\section*{The short-circuit assumption in the $\omega^2$ density law}

A capacitive discharge with two homogeneous, stochastically heated sheaths has the density
\begin{equation}\label{eq:n0}
n_0=\frac{m\bar v_e\varepsilon_0\omega^2V_1}{4e^2u_B(\mathcal E_c+2T_e)} .
\end{equation}
This law assumes that the plasma between the sheaths is a short circuit, which takes up no voltage and no power of its own. I locate that assumption in the derivation, drop it, and evaluate the change for an argon discharge.

\subsection*{Premises I keep}

I use SI units, with elementary charge $e>0$, electron mass $m$ and ion mass $M$. The electron temperature $T_e$ and the collisional energy loss per electron--ion pair created, $\mathcal E_c$, are in volts. I hold both fixed, also when the frequency varies. The mean electron speed is $\bar v_e=(8eT_e/\pi m)^{1/2}$ and the Bohm speed is $u_B=(eT_e/M)^{1/2}$.

The field is one-dimensional and electrostatic, between plates at $x=0$ and $x=L$. The voltage across the whole gap, $V=\phi(0)-\phi(L)$, has amplitude $V_1$ and angular frequency $\omega$. Singly charged ions fill the gap with uniform density $n$ and carry no rf current. The electrons form a rigid, sharp-edged slab of the same density, displaced by $\xi=s_0\sin\omega t$. The sheath widths are $s_0+\xi$ at $x=0$ and $s_0-\xi$ at $x=L$, so each sheath collapses once per period. The slab has thickness $d=L-2s_0$, and its electron current density has amplitude $J_1=en\omega s_0$.

I take as a premise that each sheath gives the electrons the mean power per unit area
\begin{equation}\label{eq:S}
S=\frac{m\bar v_eJ_1^2}{2e^2n}=\tfrac12 m\bar v_e n\,\omega^2s_0^2 .
\end{equation}
Each plate collects $nu_B$ pairs per unit area and time, and I charge the electrons $e(\mathcal E_c+2T_e)$ for each pair. Their loss per unit area is then
\begin{equation}\label{eq:loss}
P_{\rm loss}=2enu_B(\mathcal E_c+2T_e).
\end{equation}

\subsection*{Where the assumption enters}

The slab is neutral, so its field $E_b(t)$ is uniform. By Gauss's law the field in each sheath has slope $en/\varepsilon_0$, and it joins $E_b$ at the slab edge. Integrating across the gap gives
\begin{equation}\label{eq:V}
\begin{aligned}
V&=E_bL+\frac{en}{2\varepsilon_0}\left[(s_0-\xi)^2-(s_0+\xi)^2\right]\\
 &=E_bL-V_s\sin\omega t,\qquad V_s=\frac{2ens_0^2}{\varepsilon_0}.
\end{aligned}
\end{equation}

The short circuit enters at two steps. First, it reduces the electron power balance to $2S=P_{\rm loss}$. The density cancels from this balance, which fixes the amplitude $s_0$ at
\begin{equation}\label{eq:sstar}
s_*=\frac1\omega\left[\frac{2eu_B(\mathcal E_c+2T_e)}{m\bar v_e}\right]^{1/2}.
\end{equation}
Second, it removes $E_bL$ from Eq.~\eqref{eq:V}, so that $V_s=V_1$. The density is then $n_0=\varepsilon_0V_1/(2es_*^2)$, which is Eq.~\eqref{eq:n0}. The factor $\omega^2$ thus arises because power balance fixes the velocity amplitude $\omega s_*$, while the density needed to hold a given voltage goes as $s_*^{-2}$.

\subsection*{A slab with inertia and friction}

I now give the electrons their inertia and a constant momentum-transfer collision frequency $\nu$. A drag of rate $r$ on the slab dissipates the mean power $\tfrac12 mndr\omega^2s_0^2$ per unit area. The source must also supply $2S$, so I represent the stochastic heating by the drag that dissipates this power, $r=2\bar v_e/d$. The equation of motion is
\begin{equation}\label{eq:motion}
m(\ddot\xi+\gamma\dot\xi)=-eE_b,\qquad \gamma=\nu+\frac{2\bar v_e}{d}.
\end{equation}

The total current density is $J=\varepsilon_0\dot E_b-en\dot\xi$. In the period average of $VJ$, the terms $\langle E_b\dot E_b\rangle$ and $\langle\xi\dot\xi\rangle$ vanish, and $\langle\xi\dot E_b\rangle=-\langle\dot\xi E_b\rangle$. The power delivered to the electrons is therefore
\begin{equation}\label{eq:power}
\langle VJ\rangle=-end\,\langle E_b\dot\xi\rangle=2S(1+\eta),\qquad
\eta=\frac{\nu d}{2\bar v_e},
\end{equation}
where $\eta$ is the ratio of ohmic to stochastic heating.

I equate this power to $P_{\rm loss}$, and the density cancels again. With $y=s_0/s_*$ the balance reads
\begin{equation}\label{eq:y}
y^2(1+\eta)=1,\qquad \eta=a-by,\qquad
a=\frac{\nu L}{2\bar v_e},\quad b=\frac{\nu s_*}{\bar v_e}.
\end{equation}
Since $\eta>0$, I need the root with $0<y<1$. I require $L>2s_*$, which means $a>b$, and also $b<2$. The left side then has the positive slope $y(2+2a-3by)$ on this interval and rises from $0$ to $1+a-b>1$, so the root is unique.

For the voltage I insert $E_b$ from Eq.~\eqref{eq:motion} into Eq.~\eqref{eq:V}:
\begin{equation}\label{eq:Vfull}
\begin{gathered}
V=(V_L-V_s)\sin\omega t-V_R\cos\omega t,\\
V_L=\frac{mL\omega^2s_0}{e},\qquad V_R=\frac{mL\gamma\omega s_0}{e}.
\end{gathered}
\end{equation}
The amplitude condition $V_1^2=(V_s-V_L)^2+V_R^2$ gives $V_s=V_L\pm(V_1^2-V_R^2)^{1/2}$. I require $V_1^2>V_L^2+V_R^2$; the lower sign then gives a negative density and is excluded. Using $V_s/V_1=y^2n/n_0$, I obtain
\begin{equation}\label{eq:full}
\frac{n}{n_0}=(1+\eta)\left[\delta y+\sqrt{1-\left(\frac{\delta y\gamma}{\omega}\right)^2}\,\right].
\end{equation}
The inertia parameter in this solution is
\begin{equation}\label{eq:delta}
\delta=\frac{mL\omega^2s_*}{eV_1}=\frac{\omega^2}{\omega_p^2}\,\frac{L}{2s_*},
\qquad \omega_p^2=\frac{e^2n_0}{\varepsilon_0m}.
\end{equation}

\subsection*{The first correction}

I write $d_*=L-2s_*$ and count $a$, $b$ and $\delta$ as first-order quantities, at fixed $2\bar v_e/(\omega d_*)$. With $\eta_*=a-b$, Eq.~\eqref{eq:y} gives $y=1-\eta_*/2+\dots$ and $\eta=\eta_*+b\eta_*/2+\dots$. To first order, Eq.~\eqref{eq:full} becomes
\begin{equation}\label{eq:first}
n\simeq n_0\,(1+\eta_*+\delta),\qquad \eta_*=\frac{\nu d_*}{2\bar v_e}.
\end{equation}
Both terms raise the density. Collisions let a smaller oscillation pay the same loss per pair, and the thinner sheaths need a higher density to hold the voltage. The inertial voltage $V_L$ opposes the sheath voltage in phase, so at this order $V_s$ exceeds $V_1$.

The second-order term of $n/n_0$ is
\begin{equation}\label{eq:second}
\Delta_2=\tfrac12\eta_*(b+\delta)-\tfrac12\left(\frac{2\bar v_e\delta}{\omega d_*}\right)^2 .
\end{equation}
It contains no term in $a^2$, because for $b=\delta=0$ Eq.~\eqref{eq:full} reduces to $n/n_0=1+a$ at any $a$.

At fixed $V_1$, $L$ and $\nu$, the parameter $a$ is independent of frequency, while Eq.~\eqref{eq:sstar} gives $b\propto\omega^{-1}$ and $\delta\propto\omega$. The local frequency exponent of Eq.~\eqref{eq:first} is therefore
\begin{equation}\label{eq:exponent}
\frac{\partial\ln n}{\partial\ln\omega}\simeq2+\frac{b+\delta}{1+\eta_*+\delta}.
\end{equation}
Thus $a$ changes the prefactor of the $\omega^2$ law, and the departure from the exponent $2$ comes from $b$ and $\delta$.

\subsection*{Size in the argon discharge}

The given conditions are $\omega/2\pi=27.12$~MHz, $V_1=300$~V, pressure $p=10$~mTorr and $M=39.95$~amu. I assume a gap $L=4$~cm, $T_e=4$~V, $\mathcal E_c=40$~V, a gas temperature $T_g=300$~K and a momentum-transfer rate coefficient $K_m=1 \times 10^{-13}$~m$^3$/s. The results below belong to the model with these assumed parameters.

For an ideal gas, $\nu=K_mp/(k_BT_g)=3.22 \times 10^{7}$~s$^{-1}$. The speeds are $\bar v_e=1.34 \times 10^{6}$~m/s and $u_B=3.11$~km/s. The short-circuit solution has $s_*=1.16$~mm and $n_0=6.14 \times 10^{15}$~m$^{-3}$, and the expansion parameters are
\begin{equation}
a=0.481,\qquad b=0.0279,\qquad \eta_*=0.453,\qquad \delta=0.0256.
\end{equation}
The first correction raises the density by $47.9$\%, to $9.08 \times 10^{15}$~m$^{-3}$. Its collisional part is more than ten times its inertial part.

To check the truncation, I solve Eq.~\eqref{eq:y} numerically and find $y=0.828$, with $V_L=6.36$~V and $V_R=3.82$~V. The three conditions $L>2s_*$, $b<2$ and $V_1^2>V_L^2+V_R^2$ are met. Equation~\eqref{eq:full} gives $n/n_0=1.489$, against $1.479$ at first order. The difference is $0.010$, compared with $\Delta_2=0.012$, and the first-order density lies within one percent of the unexpanded one.

The frequency exponent is $2.036$ from Eq.~\eqref{eq:exponent} and $2.037$ from a central difference of the unexpanded solution, with $\omega$ multiplied and divided by 1.01. In this model discharge, dropping the short circuit therefore raises the density by $49$\% and the frequency exponent by $0.037$.

The ratio $n/n_0$ rises only slowly with frequency and stays near $1+a=1.48$, well above the short-circuit value $1$. The figure shows it from Eqs.~\eqref{eq:full} and~\eqref{eq:first} at fixed $V_1=300$~V, $p=10$~mTorr and $L=4$~cm, with the other assumed parameters unchanged. Both curves lie below $1+a$ at low frequency, where the wider sheaths thin the slab ($b\propto\omega^{-1}$), and above it at high frequency, where inertia takes over ($\delta\propto\omega$).

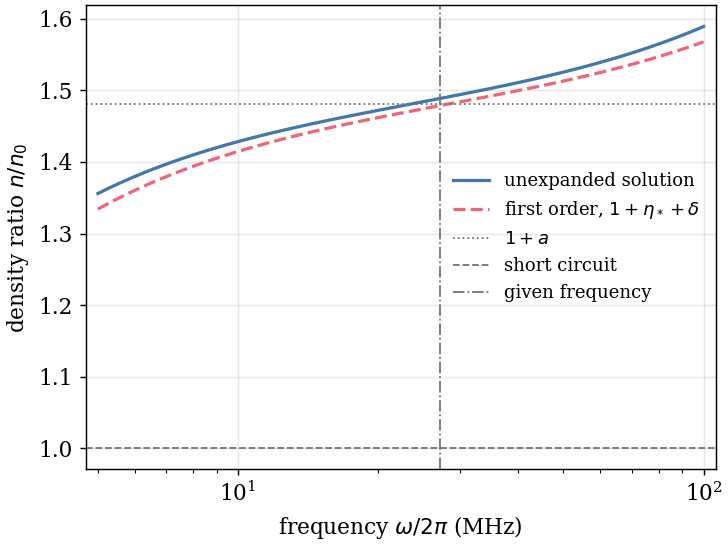

